HOW CHAMBERS ANSWER EACH OTHER: A GUIDE IN FIVE PROBLEMS

A cluster tool has a sputter chamber (1), a transfer chamber (2) and a degas chamber (3). Closed slit valves separate 1 from 2 and 2 from 3, and argon leaks past both. Argon admitted to the sputter chamber raises the pressure in the degas chamber. Argon admitted to the degas chamber raises the pressure in the sputter chamber. This guide finds how the two rises are related. Cover the text below each "Predict" and commit yourself to an answer before you read on.

Premises and conventions
• All chambers, walls and leak passages share one temperature T.
• The gas is argon. Each chamber i has a uniform pressure Pᵢ = nᵢkT, where nᵢ is the number density and k is Boltzmann's constant.
• Molecules cross a leak passage without meeting each other (molecular flow).
• A pump on chamber i removes the throughput SᵢPᵢ, with a speed Sᵢ that does not depend on pressure.
• A gas load Qᵢ is the throughput admitted to chamber i: kT times the number of molecules admitted per second. Its unit is Pa m³/s.

PROBLEM 1. One leak, one conductance

A passage joins chambers i and j. Its openings have areas Aᵢ and Aⱼ. A molecule that enters from i reaches j with probability wᵢⱼ, and one that enters from j reaches i with probability wⱼᵢ. Show that the net throughput from i to j is C(Pᵢ − Pⱼ), with a single conductance C for both directions.

Solution

Start with the rate at which molecules enter an opening. For a Maxwell distribution, the number that strikes unit area per second is

n ∫₀^∞ v √(m/(2πkT)) exp(−mv²/(2kT)) dv = n √(kT/(2πm)) = n v̄/4,

where v is the velocity component towards the opening, m is the molecular mass and v̄ = √(8kT/(πm)) is the mean speed.

The net number flow from i to j is therefore

(v̄/4)(nᵢAᵢwᵢⱼ − nⱼAⱼwⱼᵢ).

Predict: the openings may differ in size and shape. What ties Aᵢwᵢⱼ to Aⱼwⱼᵢ?

Thermal equilibrium does. Let both chambers have the same density. At one temperature this is an equilibrium state, so the net flow is zero and

Aᵢwᵢⱼ = Aⱼwⱼᵢ.

Molecules in the passage do not meet each other, so the two probabilities do not depend on density. The equality thus carries over to unequal densities. Multiply the number flow by kT and use P = nkT:

throughput from i to j = C(Pᵢ − Pⱼ), with C = (v̄/4)Aᵢwᵢⱼ = (v̄/4)Aⱼwⱼᵢ.

For a leak gap of height h along a length ℓ of the seal, both openings have area hℓ. With transmission probability w,

C = hℓw v̄/4.

PROBLEM 2. Three balances

Let a be the conductance of the leak between chambers 1 and 2, and b that of the leak between 2 and 3. Write the steady gas balance of each chamber and collect the three in the form G P = Q.

Solution

In a steady state, the load admitted to a chamber equals what its pump removes plus what leaks out to its neighbours:

Q₁ = S₁P₁ + a(P₁ − P₂)
Q₂ = S₂P₂ + a(P₂ − P₁) + b(P₂ − P₃)
Q₃ = S₃P₃ + b(P₃ − P₂)

Predict: where in G will the pumping speeds stand, and where the conductances?

Sort the terms by pressure. The rows of G are

row 1:  S₁ + a,  −a,  0
row 2:  −a,  S₂ + a + b,  −b
row 3:  0,  −b,  S₃ + b

A pumping speed stands on the diagonal. A conductance stands on the diagonal for each of the two chambers it joins, and with a minus sign in the two places that link them. Those two places hold the same number because of Problem 1, so G is symmetric.

Now add the three balances. Each leak term appears once with each sign and cancels:

Q₁ + Q₂ + Q₃ = S₁P₁ + S₂P₂ + S₃P₃.

All admitted gas leaves through the pumps. This sum will tell us later which share each pump takes.

PROBLEM 3. Two experiments on the chain

Let S₁, S₂, S₃, a and b be positive.
(i) Admit a load Q₁ to the sputter chamber alone and find P₃/Q₁.
(ii) Admit a load Q₃ to the degas chamber alone and find P₁/Q₃.

Predict: suppose the sputter chamber has the faster pump. Will the rise per unit load be smaller in the sputter chamber than in the degas chamber?

Solution

(i) Work backwards from the far end. With Q₃ = 0, the third balance gives

P₂ = (S₃ + b)P₃/b.

With Q₂ = 0, the second balance gives aP₁ = (S₂ + a + b)P₂ − bP₃. Insert P₂:

P₁ = H P₃/(ab), where
H = (S₂ + a + b)(S₃ + b) − b² = S₂S₃ + aS₃ + b(S₂ + S₃) + ab.

The first balance, Q₁ = (S₁ + a)P₁ − aP₂, then becomes

Q₁ = D P₃/(ab), where D = (S₁ + a)H − a²(S₃ + b).

Multiply out. The terms a²S₃ and a²b cancel, which leaves

D = S₁S₂S₃ + a(S₁ + S₂)S₃ + b S₁(S₂ + S₃) + ab(S₁ + S₂ + S₃).

Hence P₃/Q₁ = ab/D.

(ii) No new algebra is needed. Read the chain from the other end: exchange S₁ with S₃ and a with b.

Predict: what does this exchange do to D?

The first and last terms of D stay as they are, and the two middle terms change places. D is unchanged, and so is ab. Therefore

P₁/Q₃ = ab/D = P₃/Q₁.

The two rises per unit load are equal, whichever chamber has the faster pump. The speed S₁ lowers the sputter pressure in experiment (ii), where argon arrives there. In experiment (i) it lowers the degas pressure by the same factor, because it removes argon before it can leak away.

Two checks on the formula:

• Every term of D is positive, so D > S₁S₂S₃ and the rise per unit load lies below ab/(S₁S₂S₃). As a and b tend to zero, the ratio of the rise to this bound tends to 1.

• Let b grow without limit. The rise tends to a/[S₁(S₂ + S₃) + a(S₁ + S₂ + S₃)]. This is the result for two chambers joined by a, the second pumped at the speed S₂ + S₃. Chambers 2 and 3 have merged.

Predict: are the pressure ratios equal too, that is, P₃/P₁ in (i) and P₁/P₃ in (ii)?

In general they are not. From (i), P₃/P₁ = ab/H. The exchange turns this into P₁/P₃ = ab/H′ for (ii), with

H′ = S₁S₂ + bS₁ + a(S₁ + S₂) + ab.

H contains S₃ where H′ contains S₁. The equality belongs to a pressure rise divided by the load that causes it.

PROBLEM 4. Any network

Take N chambers joined by any pattern of passages, with conductances Cᵢⱼ = Cⱼᵢ ≥ 0 and pumping speeds Sᵢ ≥ 0. Every connected group of chambers has at least one pump with positive speed. Constant background loads may be present. Show that the steady pressures are unique, and that the rise in i per unit load added in j equals the rise in j per unit load added in i.

Solution

The balance of chamber i is

Qᵢ = SᵢPᵢ + Σⱼ Cᵢⱼ(Pᵢ − Pⱼ).

So Gᵢᵢ = Sᵢ + Σⱼ Cᵢⱼ with j ≠ i, and Gᵢⱼ = −Cᵢⱼ for i ≠ j. G is symmetric.

Uniqueness. For any set of real numbers x, form the sum xᵀGx = Σᵢⱼ xᵢGᵢⱼxⱼ. A passage between i and j contributes

Cᵢⱼ(xᵢ − xⱼ)xᵢ + Cᵢⱼ(xⱼ − xᵢ)xⱼ = Cᵢⱼ(xᵢ − xⱼ)².

Hence

xᵀGx = Σ Sᵢxᵢ² + Σ Cᵢⱼ(xᵢ − xⱼ)²,

where the second sum counts each passage once.

Predict: for which x can this expression vanish?

No term is negative, so each must vanish. The second sum then makes x the same throughout a connected group, and the pump in that group makes this common value zero. So Gx = 0 requires x = 0. G is invertible, and each set of loads has one set of steady pressures.

Reciprocity. Subtract the state before a load is added from the state after. The background loads drop out, and the rises p obey G p = q, where q is the set of added loads.

Compare two experiments:

A: add the load qA in chamber j alone; the rises are pA.
B: add the load qB in chamber i alone; the rises are pB.

Predict: which single number can be computed from both experiments in two ways?

Take the product of pB with G pA. In experiment A the added load sits in chamber j, so

pBᵀ G pA = (rise of j in B) × qA.

With the roles exchanged,

pAᵀ G pB = (rise of i in A) × qB.

G is symmetric, so the two left-hand sides are equal. Divide by qA qB:

(rise of i in A)/qA = (rise of j in B)/qB.

This is the reciprocity of pressure rises. In matrix language, the inverse R = G⁻¹ is symmetric: Rᵢⱼ = Rⱼᵢ, where Rᵢⱼ is the rise in i per unit load in j.

PROBLEM 5. The cluster tool

The tool is at 300 K, and the plasma is off. The sputter recipe admits 0.05 Pa m³/s of argon to the sputter chamber. In a separate test, 0.01 Pa m³/s of argon is bled into the degas chamber instead. The argon mass is 39.948 amu.

The tool is a model with these assumed parameters:
• argon pumping speeds: S₁ = 0.2 m³/s (sputter), S₂ = 0.5 m³/s (transfer), S₃ = 0.1 m³/s (degas)
• leak gaps at both slit valves: height h = 0.05 mm, seal depth 0.5 mm, transmission probability w = 0.2
• leaking seal length: ℓ = 1.0 m at the sputter valve and 0.5 m at the degas valve
• hard-sphere diameter of an argon atom, for the mean free path: d = 0.4 nm

Find the rise in the sputter chamber during the test. Use it to predict the rise in the degas chamber during the recipe, and check the prediction.

Solution

Step 1: the leaks. The mean speed is v̄ = 399 m/s. From C = hℓw v̄/4,

a = 997 cm³/s and b = 498 cm³/s.

Step 2: the test. Problem 3 gives the rise per unit load:

R₁₃ = ab/D = 4.91 × 10⁻⁵ s/m³.

The bleed into the degas chamber therefore raises the sputter chamber by

R₁₃ × 0.01 Pa m³/s = 4.91 × 10⁻⁷ Pa.

The bound ab/(S₁S₂S₃) lies 1.3 percent above this R₁₃.

The full result R₁₃ = ab/D is compared with its bound ab/(S₁S₂S₃) as the leaks widen, with b = a/2 and the pumping speeds held at S₁ = 0.2 m³/s, S₂ = 0.5 m³/s and S₃ = 0.1 m³/s. The two curves nearly coincide at the tool's own value of a, and for much larger leaks the full result falls far below the bound.

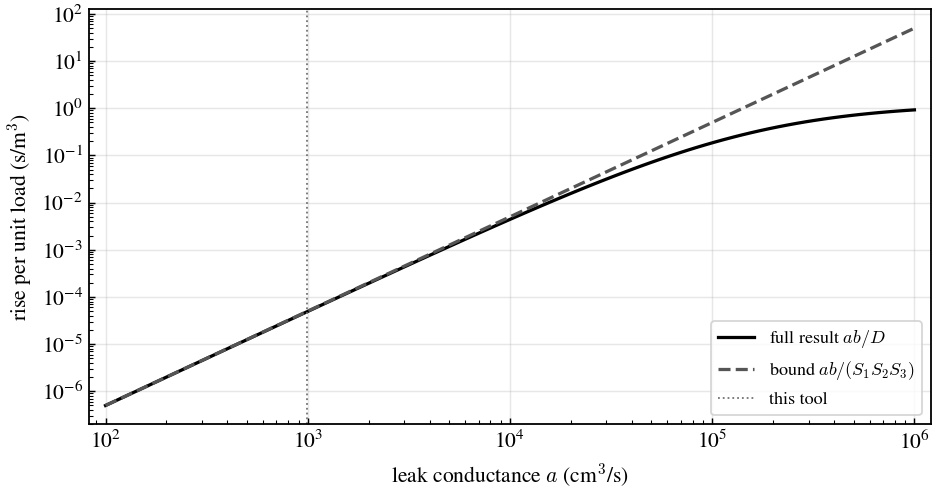

Predict: you know the sputter rise in the test and the two loads. Do you need the conductances again to find the degas rise in the recipe?

Step 3: the prediction. Reciprocity makes the conductances unnecessary. Scale the sputter rise by the ratio of the loads:

degas rise = 4.91 × 10⁻⁷ Pa × (0.05/0.01) = 2.45 × 10⁻⁶ Pa.

Step 4: the check. Solving the three balances directly, with the recipe load in the sputter chamber, gives a degas rise of 2.45 × 10⁻⁶ Pa. The two routes agree.

Step 5: the flow regime. The recipe load raises the sputter chamber by P₁ = Q₁H/D = 0.249 Pa. Take this as its argon pressure, with no argon background. The mean free path of a hard-sphere gas, λ = kT/(√2 πd²P), is then 23.4 mm, which is 47 times the seal depth. In the test, the degas pressure is 0.0995 Pa. This is lower than P₁, so the mean free path there is longer. In both experiments the model is consistent with its premise of collision-free passage through the seals.

Predict: does the degas pump take the same share of the recipe argon as the sputter pump takes of the test argon?

By the sum in Problem 2, a pump's share is its speed times the pressure rise, divided by the load:

degas pump, recipe: S₃R₃₁ = 4.91 × 10⁻⁶
sputter pump, test: S₁R₁₃ = 9.81 × 10⁻⁶

The rises per unit load are equal, so the shares stand in the ratio of the pumping speeds, S₃ to S₁.

Last prediction: the transfer pump is replaced by one with twice the speed. Which of the two cross-chamber rises gains more?

Neither. The new G is still symmetric, so R₁₃ and R₃₁ remain equal to each other. With 2S₂ in place of S₂ in D, both fall to 0.501 of their former value. The degas rise in the recipe becomes 1.23 × 10⁻⁶ Pa, and the sputter rise in the test becomes 2.46 × 10⁻⁷ Pa.